# Misfit stress of cuboidal precipitates: limits and scaling

## Premises and dimensional analysis

Take an infinite, homogeneous, isotropic, linear elastic solid without external load. Its Young's modulus is $E$, Poisson ratio $\nu$, bulk modulus $\kappa$ and shear modulus $\mu$. A bonded inclusion of volume $V$ has the same moduli and a small, uniform, stress-free **linear** strain $e$ in every direction. Tension is positive, and repeated indices are summed.

These premises contain no material length. At fixed shape and size $a$, stress therefore scales as $Ee$ times a function of $\nu$ and $\mathbf x/a$, and energy as $Ee^2a^3$. Shrinking a precipitate shortens the reach of its stress and leaves the amplitude unchanged.

## Mean stress and energy for any shape

Let $\chi$ equal 1 inside the inclusion and 0 outside. With $\lambda=\kappa-2\mu/3$ and total strain $\varepsilon_{ij}$, Hooke's law is

$$\sigma_{ij}=\lambda\varepsilon_{kk}\delta_{ij}+2\mu\varepsilon_{ij}-3\kappa e\chi\delta_{ij}.$$

Define

$$\phi(\mathbf x)=\frac1{4\pi}\int_V\frac{d^3x'}{|\mathbf x-\mathbf x'|},\qquad N_{ij}=-\partial_i\partial_j\phi .$$

Poisson's equation gives $N_{kk}=\chi$. The displacement $\mathbf u=-\beta e\nabla\phi$ vanishes at infinity and satisfies equilibrium, $\partial_j\sigma_{ij}=0$, when $\beta=3\kappa/(\lambda+2\mu)=(1+\nu)/(1-\nu)$. Substitution yields

$$\sigma_{ij}=S\,(N_{ij}-\chi\delta_{ij}),\qquad S=\frac{Ee}{1-\nu}.$$

Taking the trace removes the shape. The mean normal stress $\sigma_m=\sigma_{kk}/3$ is

$$\boxed{\sigma_m=-\frac{2Ee}{3(1-\nu)}\ \text{inside},\qquad \sigma_m=0\ \text{outside}.}$$

For two inclusions A and B, write the misfit field as $m=e_A\chi_A+e_B\chi_B$. Superposition gives $\sigma_{kk}=-2Em/(1-\nu)$. In the energy $U=\frac12\int\sigma_{ij}(\varepsilon_{ij}-m\delta_{ij})\,dV$, the first term vanishes by equilibrium and the divergence theorem, leaving

$$U=\frac{E}{1-\nu}\int m^2\,dV .$$

Without overlap, $\chi_A\chi_B=0$, so $U=E(e_A^2V_A+e_B^2V_B)/(1-\nu)$. **The interaction energy is zero at every separation and orientation.**

## Ratio of the moduli

In terms of $\kappa$ and $\mu$, the interior mean stress is $-12\kappa\mu e/(3\kappa+4\mu)$. Expanding the denominator gives two regimes:

- For $\mu\ll\kappa$, the shear modulus sets the stress: $\sigma_m\approx-4\mu e\,[1-4\mu/(3\kappa)]$.
- For $\kappa\ll\mu$, compression of the inclusion sets it: $\sigma_m\approx-3\kappa e\,[1-3\kappa/(4\mu)]$.

The leading terms cross at $3\kappa=4\mu$, which is $\nu=1/5$.

## Aspect ratio

Take the cuboid $|x|,|y|\le a$, $|z|\le c$, with $t=c/a$ and $V=8a^2c$. Integrating over $z'$ turns $4\pi N_{zz}$ on the axis into the solid angles of the two square faces: their sum inside, and far minus near outside. A face at distance $h$ subtends $4g(h)$, where

$$g(h)=\arcsin\frac{a^2}{a^2+h^2}.$$

Its expansions are $g\approx\pi/2-\sqrt2\,h/a$ for $h\ll a$ and $g\approx(a/h)^2-(a/h)^4+\frac76(a/h)^6$ for $h\gg a$.

At the centre, $N_{zz}=n=(2/\pi)\arcsin[1/(1+t^2)]$. Symmetry and the unit trace give $N_{xx}=N_{yy}=(1-n)/2$, so

$$\sigma_{xx}=\sigma_{yy}=-\frac S2(1+n),\qquad\sigma_{zz}=-S(1-n).$$

| Regime | $\sigma_{xx}/S$ | $\sigma_{zz}/S$ |
|---|---|---|
| Plate, $t\ll1$ | $-1+\sqrt2\,t/\pi$ | $-2\sqrt2\,t/\pi$ |
| Cube, $t=1$ | $-2/3$ | $-2/3$ |
| Needle, $t\gg1$ | $-1/2-1/(\pi t^2)$ | $-1+2/(\pi t^2)$ |

The corrections cancel in the trace. The difference $\sigma_{xx}-\sigma_{zz}=S(1-3n)/2$ changes sign at the cube, which marks the crossover from plate to needle.

The mean stress stays flat at $-2S/3$ while the two components cross it at the cube. The curves give the centre stresses in units of $S$ against $t$, a form that holds for any $E$, $\nu$ and $e$. From plate to needle, $\sigma_{zz}$ falls from 0 to $-S$, and $\sigma_{xx}=\sigma_{yy}$ rises by half as much, from $-S$ to $-S/2$.

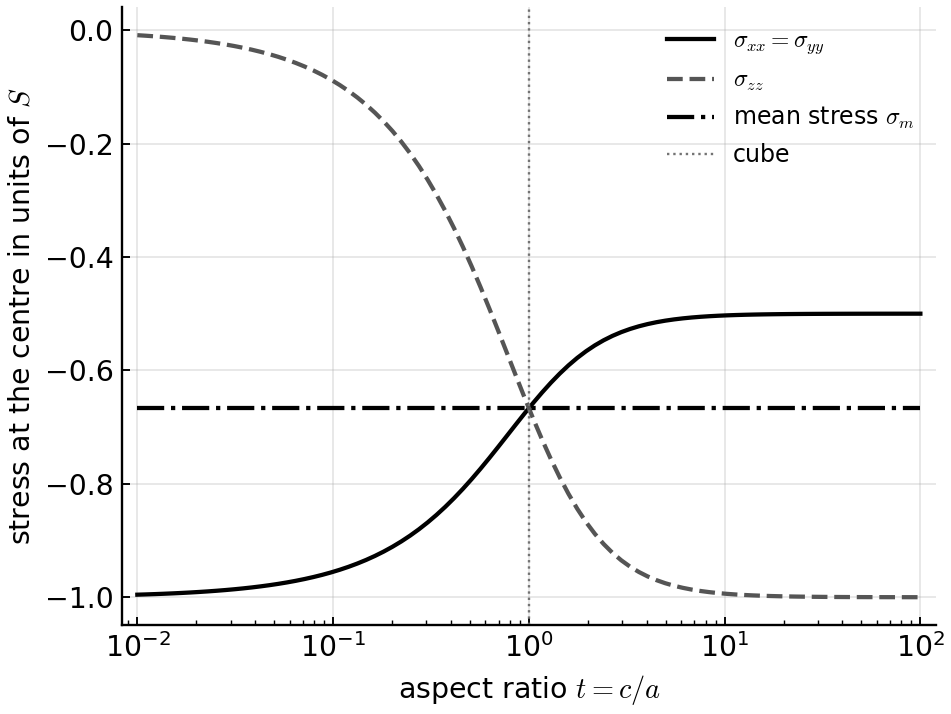

## Distance

On the axis outside, $z>c$,

$$\sigma_{zz}=-\frac S\pi\,[g(z-c)-g(z+c)],\qquad\sigma_{xx}=\sigma_{yy}=-\frac{\sigma_{zz}}2.$$

For $z\gg a,c$, the large-$h$ series gives

$$\sigma_{zz}=-\frac{SV}{2\pi z^3}\left[1+\frac{2(c^2-a^2)}{z^2}+\frac{7a^4-20a^2c^2+6c^4}{2z^4}+\dots\right].$$

The leading term depends on the geometry through the volume. For a cube the first correction vanishes, and the bracket becomes $1-\frac72(a/z)^4$.

For a plate, expanding to first order in $c$ gives

$$\sigma_{zz}\approx-\frac{4Sa^2c}{\pi(a^2+z^2)\sqrt{2a^2+z^2}}.$$

Its plateau at $z\ll a$, $-2\sqrt2\,St/\pi$, meets the $z^{-3}$ law at $z=2^{1/6}a$. The plate's width thus sets the reach, and its aspect ratio the amplitude.

For a needle, the tip value $-S/2$ crosses over at $z-c=a\sqrt{2/\pi}$ to $-Sa^2/[\pi(z-c)^2]$, which holds for $a\ll z-c\ll c$.

## Approach to an edge

In the plane $y=0$, integrating $N_{xz}$ over $x'$ and $z'$ leaves four line integrals along the edges $x=pa$, $z=qc$, with $p,q=\pm1$. If $\rho_{pq}$ are the distances to these edges,

$$\sigma_{xz}=-\frac S{2\pi}\sum_{p,q}pq\,\operatorname{arsinh}\frac a{\rho_{pq}}.$$

For $\rho=\rho_{++}\ll\min(a,c)$, the nearest term tends to $\ln(2a/\rho)$ and the other three vary smoothly. Hence

$$\sigma_{xz}=-\frac S{2\pi}\left[\ln\frac\ell\rho+O\!\left(\frac{\rho}{\min(a,c)}\right)\right],$$

$$\ln\frac{\ell}{2a}=\operatorname{arsinh}\frac1{2\sqrt{1+t^2}}-\operatorname{arsinh}\frac12-\operatorname{arsinh}\frac1{2t}.$$

The length $\ell$ tends to $2c$ for a plate and to $(\sqrt5-1)a$ for a needle, so the smaller dimension sets the edge zone. The shear diverges logarithmically while the mean stress keeps its constant value on each side of the interface.

## Numbers for a model oxide precipitate in Si

The compiled Si constants (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. We make the model isotropic with the Voigt averages $\kappa=(C_{11}+2C_{12})/3$ and $\mu=(C_{11}-C_{12}+3C_{44})/5$. These give $E=$ 166 GPa and $\nu=$ 0.218. The ratio $4\mu/(3\kappa)=$ 0.927 lies close to the modulus crossover.

We assume the same moduli for the oxide and an assumed misfit $e=$ 0.01, so the following results are the model's. The stress scale is $S=$ 2.12 GPa, and the centre stresses are:

| $t$ | $\sigma_{xx}$ (GPa) | $\sigma_{zz}$ (GPa) | $\sigma_m$ (GPa) |
|---|---|---|---|
| 0.1 | −2.02 | −0.190 | −1.41 |
| 1 | −1.41 | −1.41 | −1.41 |
| 10 | −1.07 | −2.11 | −1.41 |

A cube with $a=$ 50 nm stores 2.12 × 10⁻¹⁴ J. Its edge length scale is $\ell=$ 54.0 nm, and the logarithmic law gives $\sigma_{xz}=$ −1.34 GPa at 1 nm from an edge.

On its axis at $z=$ 150 nm, $\sigma_{zz}=$ −96.1 MPa. The $z^{-3}$ law gives −99.9 MPa, or −95.6 MPa with the cube's correction. Each transverse stress is 48.0 MPa, so the trace is zero, and a second dilatational precipitate forming there does no net work against this field.